## Pressure width of the electronic plateau in a donor-doped compound

In a compound MX that contains a fixed number of donors, the electron concentration can equal the donor concentration over a range of X₂ pressure. The range ends at low pressure where the electrons supplied by anion vacancies are no longer few compared with those from the donors, and at high pressure where the charge of the metal vacancies is no longer small compared with that of the donors. The ratio of the two limiting pressures follows from mass action and electroneutrality.

### Premises and notation

1. The solid is in equilibrium with X₂ gas at a fixed temperature. The gas is ideal, and $a=P_{\mathrm{X_2}}/P^\circ$ is its pressure divided by the standard pressure $P^\circ$. All pressures considered lie within the stability range of solid MX.
2. The ionic defects are the doubly charged vacancies $V_{\mathrm M}''$ and $V_{\mathrm X}^{\bullet\bullet}$, with concentrations $v_{\mathrm M}$ and $v_{\mathrm X}$. A prime marks one negative and a dot one positive charge relative to the perfect crystal.
3. The donors are singly charged and all ionized. Their concentration $D$ is fixed and does not depend on $a$.
4. Electrons (concentration $n$) and holes (concentration $p$) are nondegenerate, and all defects are dilute and unassociated. The chemical potential of each of these species is then $\mu_i=\mu_i^\circ+k_{\mathrm B}T\ln (c_i/c^\circ)$, with $c_i$ its number per volume and $c^\circ$ a fixed reference concentration.

Three independent reactions connect the species:

$$
\mathrm{X_X^\times}\rightleftharpoons \tfrac12\mathrm{X_2(g)}+V_{\mathrm X}^{\bullet\bullet}+2e',\qquad
0\rightleftharpoons V_{\mathrm M}''+V_{\mathrm X}^{\bullet\bullet},\qquad
0\rightleftharpoons e'+h^\bullet .
$$

In equilibrium the chemical potentials, weighted with the stoichiometric coefficients, sum to zero for each reaction. The electrostatic potential drops out because each reaction conserves charge. The activity of the regular lattice is constant in the dilute limit. Inserting the logarithmic chemical potentials and exponentiating gives

$$
v_{\mathrm X}n^2a^{1/2}=K_{\mathrm R},\qquad v_{\mathrm M}v_{\mathrm X}=K_{\mathrm S},\qquad np=K_{\mathrm i}. \tag{1}
$$

The three constants depend on temperature, and neither on $a$ nor on $D$. The crystal is neutral as a whole:

$$
n+2v_{\mathrm M}=D+p+2v_{\mathrm X}. \tag{2}
$$

Equations (1) and (2) are four equations for the four unknowns $n,p,v_{\mathrm M},v_{\mathrm X}$.

### The plateau and its two ends

Suppose that $n$ and $D$ dominate the two sides of (2). Then $n=D$, and (1) gives

$$
v_{\mathrm X}=\frac{K_{\mathrm R}}{D^2a^{1/2}},\qquad
v_{\mathrm M}=\frac{K_{\mathrm S}}{v_{\mathrm X}}=\frac{K_{\mathrm S}D^2a^{1/2}}{K_{\mathrm R}},\qquad
p=\frac{K_{\mathrm i}}{D}. \tag{3}
$$

On the plateau the anion vacancies decrease as $a^{-1/2}$ and the metal vacancies increase as $a^{1/2}$. The supposition is consistent if $2v_{\mathrm X}$, $2v_{\mathrm M}$ and $p$ are all small compared with $D$. The condition on the holes is $K_{\mathrm i}\ll D^2$ and does not involve the pressure. The conditions on the vacancies bound the pressure from both sides.

**Lower end.** The charge of the anion vacancies in (3) reaches that of the donors, $2v_{\mathrm X}=D$, at

$$
a_{\mathrm{low}}=\left(\frac{2K_{\mathrm R}}{D^3}\right)^2. \tag{4}
$$

**Upper end.** The charge of the metal vacancies in (3) reaches that of the donors, $2v_{\mathrm M}=D$, at

$$
a_{\mathrm{high}}=\left(\frac{K_{\mathrm R}}{2K_{\mathrm S}D}\right)^2. \tag{5}
$$

These pressures are also the points where the straight lines of a plot of $\log n$ against $\log a$ meet. If anion vacancies supply the electrons, (2) reduces to $n=2v_{\mathrm X}$, and (1) gives

$$
n=(2K_{\mathrm R})^{1/3}a^{-1/6}. \tag{6}
$$

Setting this equal to $D$ returns (4). If metal vacancies compensate the donors, (2) reduces to $2v_{\mathrm M}=D$. Then $v_{\mathrm X}=2K_{\mathrm S}/D$, and

$$
n=\left(\frac{K_{\mathrm R}D}{2K_{\mathrm S}}\right)^{1/2}a^{-1/4}. \tag{7}
$$

Setting this equal to $D$ returns (5).

Division of (5) by (4) cancels $K_{\mathrm R}$:

$$
\boxed{\;\frac{P_{\mathrm{high}}}{P_{\mathrm{low}}}=\frac{a_{\mathrm{high}}}{a_{\mathrm{low}}}
=\left(\frac{D^2}{4K_{\mathrm S}}\right)^2=\frac{D^4}{16K_{\mathrm S}^2},\qquad D^2\gg 4K_{\mathrm S},\quad D^2\gg K_{\mathrm i}\;} \tag{8}
$$

The first condition makes the two ends lie far apart, so that there are pressures between them at which both vacancy charges are small compared with $D$.

### Proof from the full neutrality condition

The three regimes were found by supposing which terms dominate. The full equations show that these regimes do follow one another in this order. Define

$$
u=\frac nD,\quad y=\frac{v_{\mathrm M}}{\sqrt{K_{\mathrm S}}},\quad
\varepsilon=\frac{2\sqrt{K_{\mathrm S}}}{D},\quad
\kappa=\frac{K_{\mathrm i}}{D^2},\quad
a_{\mathrm m}=\frac{K_{\mathrm R}^2}{D^4K_{\mathrm S}} .
$$

The Schottky equilibrium gives $v_{\mathrm X}=\sqrt{K_{\mathrm S}}/y$. Inserting this in the first equation of (1) yields

$$
y=u^2\sqrt{a/a_{\mathrm m}}. \tag{9}
$$

Division of (2) by $D$ gives

$$
\varepsilon\left(y-\frac1y\right)=g(u),\qquad g(u)=1-u+\frac{\kappa}{u}. \tag{10}
$$

With $y=e^{\theta}$ the left side is $2\varepsilon\sinh\theta$. Hence $\theta=\operatorname{arsinh}[g/(2\varepsilon)]$, and (9) becomes an explicit relation between pressure and electron concentration:

$$
\frac{a}{a_{\mathrm m}}=\frac{1}{u^4}\exp\!\left[2\operatorname{arsinh}\frac{g(u)}{2\varepsilon}\right]. \tag{11}
$$

Both factors on the right decrease as $u$ increases. Their product falls from infinity at $u\to0$ to zero at $u\to\infty$. Each pressure therefore has one electron concentration, and $n$ decreases steadily with increasing pressure.

In the same variables the ends (4) and (5) are

$$
a_{\mathrm{low}}=\varepsilon^2a_{\mathrm m},\qquad a_{\mathrm{high}}=\varepsilon^{-2}a_{\mathrm m}. \tag{12}
$$

The pressure $a_{\mathrm m}$ is their geometric mean, and (8) reads $a_{\mathrm{high}}/a_{\mathrm{low}}=\varepsilon^{-4}$.

**Around the upper end.** Let $s=\sqrt{a/a_{\mathrm{high}}}$. Then $\varepsilon y=su^2$, and (10) becomes

$$
u+su^2=1+\frac{\kappa}{u}+\frac{\varepsilon^2}{su^2}. \tag{13}
$$

The difference of the left and right sides increases with $u$, so it has one zero. At fixed $s$, let $\varepsilon$ and $\kappa$ tend to zero. At any two fixed points on either side of the positive root of $su^2+u=1$, the difference takes opposite signs once $\varepsilon$ and $\kappa$ are small enough. The zero of (13) is thus enclosed ever more tightly and tends to that root:

$$
u=\frac{\sqrt{1+4s}-1}{2s},\qquad \frac{2v_{\mathrm M}}{D}=su^2=1-u. \tag{14}
$$

For $s\ll1$ this gives $u\to1$, the plateau. For $s\gg1$ it gives $u\to s^{-1/2}$ and $2v_{\mathrm M}/D\to1$, which is (7): metal vacancies compensate the donors. At finite $\kappa$, (13) retains this form while $\kappa\ll u\ll1$, that is, for $K_{\mathrm i}/D\ll n\ll D$.

**Around the lower end.** Let $t=\sqrt{a/a_{\mathrm{low}}}$. Then $\varepsilon/y=1/(tu^2)$, and (10) becomes

$$
u+\varepsilon^2tu^2=1+\frac{\kappa}{u}+\frac{1}{tu^2}. \tag{15}
$$

The same enclosure argument gives, for $\varepsilon,\kappa\to0$ at fixed $t$,

$$
u^3-u^2=\frac1t,\qquad \frac{2v_{\mathrm X}}{D}=\frac{1}{tu^2}=u-1. \tag{16}
$$

For $t\gg1$ the root tends to $u=1$, again the plateau. For $t\ll1$ it tends to $u=t^{-1/3}$, which is (6). This completes the proof that the plateau joins the regimes (6) and (7), with the ends (4) and (5).

### What the width measures

The ends are intersections of asymptotes, and the electron concentration has already left $D$ there. At the upper end, $s=1$ in (14) gives $u=(\sqrt5-1)/2=$ 0.618. At the lower end, $t=1$ in (16) gives $u^3-u^2=1$, with the root $u=$ 1.47.

Equal sharing of charge is reached outside these ends. Electrons and metal vacancies compensate the donors in equal parts when $u=1/2$. Equation (14) then gives $s=2$, so the pressure is $4P_{\mathrm{high}}$. Donors and anion vacancies supply equal numbers of electrons when $u=2$. Equation (16) then gives $t=1/4$, so the pressure is $P_{\mathrm{low}}/16$.

A process may instead require that $n$ stay within a fraction $\delta$ of $D$, with $0<\delta<1$. Equation (11), evaluated at $u=1-\delta$ and at $u=1+\delta$, gives the pressure ratio between these two electron concentrations:

$$
W_\delta=\left(\frac{1+\delta}{1-\delta}\right)^4
\exp\!\left[2\operatorname{arsinh}\frac{g(1-\delta)}{2\varepsilon}
-2\operatorname{arsinh}\frac{g(1+\delta)}{2\varepsilon}\right]. \tag{17}
$$

If $\kappa\ll\delta(1-\delta)$, then $g(1\mp\delta)\to\pm\delta$. If also $\varepsilon\ll\delta$, then $\operatorname{arsinh}x\to\ln 2x$ for the large argument $x=\delta/(2\varepsilon)$, and

$$
W_\delta\to\frac{D^4}{16K_{\mathrm S}^2}\left[\frac{\delta(1+\delta)}{1-\delta}\right]^4. \tag{18}
$$

The tolerance changes the prefactor and leaves the dependence on $D$ and $K_{\mathrm S}$ as in (8).

Equations (4) and (5) also show how the plateau moves with doping at fixed temperature. The lower end varies as $D^{-6}$ and the upper end as $D^{-2}$. Doubling $D$ divides $P_{\mathrm{low}}$ by 64 and $P_{\mathrm{high}}$ by 4. Both ends shift to lower pressure, and the plateau widens by a factor of 16 because its lower end shifts further.

### Numerical illustration: a model of indium-doped CdTe under Te₂

Take M = Cd and X = Te, with indium on cadmium sites as the singly charged donor. The temperature is 1000 K, the donor concentration is $D=$ 10¹⁸ cm⁻³, and the standard pressure is $P^\circ=$ 10⁵ Pa. The defect model stated in the premises is adopted for this crystal, with assumed constants at this temperature:

- $K_{\mathrm S}=$ 10³² cm⁻⁶ (assumed)
- $K_{\mathrm R}=$ 3 × 10⁴⁹ cm⁻⁹ (assumed)
- $K_{\mathrm i}=$ 4 × 10³² cm⁻⁶ (assumed)

The results below belong to this model. The two small parameters are $4K_{\mathrm S}/D^2=\varepsilon^2=$ 4.00 × 10⁻⁴ and $K_{\mathrm i}/D^2=\kappa=$ 4.00 × 10⁻⁴, so both conditions in (8) are met.

Equations (4) and (5), multiplied by $P^\circ$, give

$$P_{\mathrm{low}}=P^\circ\left(\frac{2K_{\mathrm R}}{D^3}\right)^2,\qquad P_{\mathrm{high}}=P^\circ\left(\frac{K_{\mathrm R}}{2K_{\mathrm S}D}\right)^2,$$

with the values $P_{\mathrm{low}}=$ 3.60 × 10⁻⁴ Pa and $P_{\mathrm{high}}=$ 2250 Pa. Their ratio is 6.25 × 10⁶, a width of 6.80 decades in Te₂ pressure.

The curve of $n/D$ levels off at 1 between $P_{\mathrm{low}}$ and $P_{\mathrm{high}}$, where both vacancy charges lie below that of the donors. All four charge fractions are plotted against Te₂ pressure from the full equations (1) and (2), with the temperature held at 1000 K, the donor concentration at 10¹⁸ cm⁻³ and the three constants at the values above. Toward lower pressure $n/D$ rises together with $2v_{\mathrm{Te}}/D$, and toward higher pressure it falls while $2v_{\mathrm{Cd}}/D$ approaches 1.

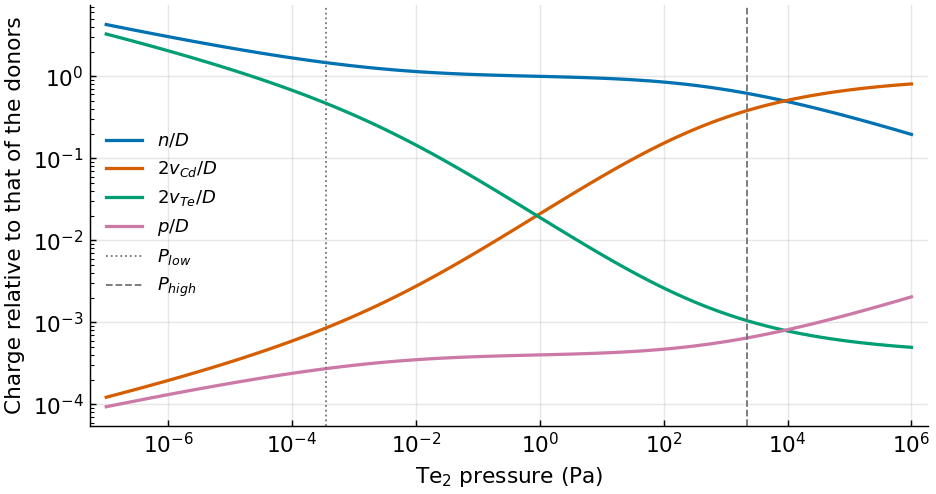

Solving the full neutrality condition (2), holes included, at the two ends and at their geometric mean gives the following charge fractions.

| Te₂ pressure (Pa) | $n/D$ | $2v_{\mathrm{Cd}}/D$ | $2v_{\mathrm{Te}}/D$ | $p/D$ |
|---|---|---|---|---|
| 3.60 × 10⁻⁴ | 1.465 | 8.59 × 10⁻⁴ | 0.466 | 2.73 × 10⁻⁴ |
| 0.900 | 1.000 | 0.0200 | 0.0200 | 4.00 × 10⁻⁴ |
| 2250 | 0.6188 | 0.383 | 0.00104 | 6.46 × 10⁻⁴ |

For a required tolerance of $\delta=$ 0.1, equation (17) gives a pressure ratio of 1620, or 3.21 decades. Within this narrower window the electron concentration of the model crystal stays between 9.00 × 10¹⁷ and 1.10 × 10¹⁸ cm⁻³.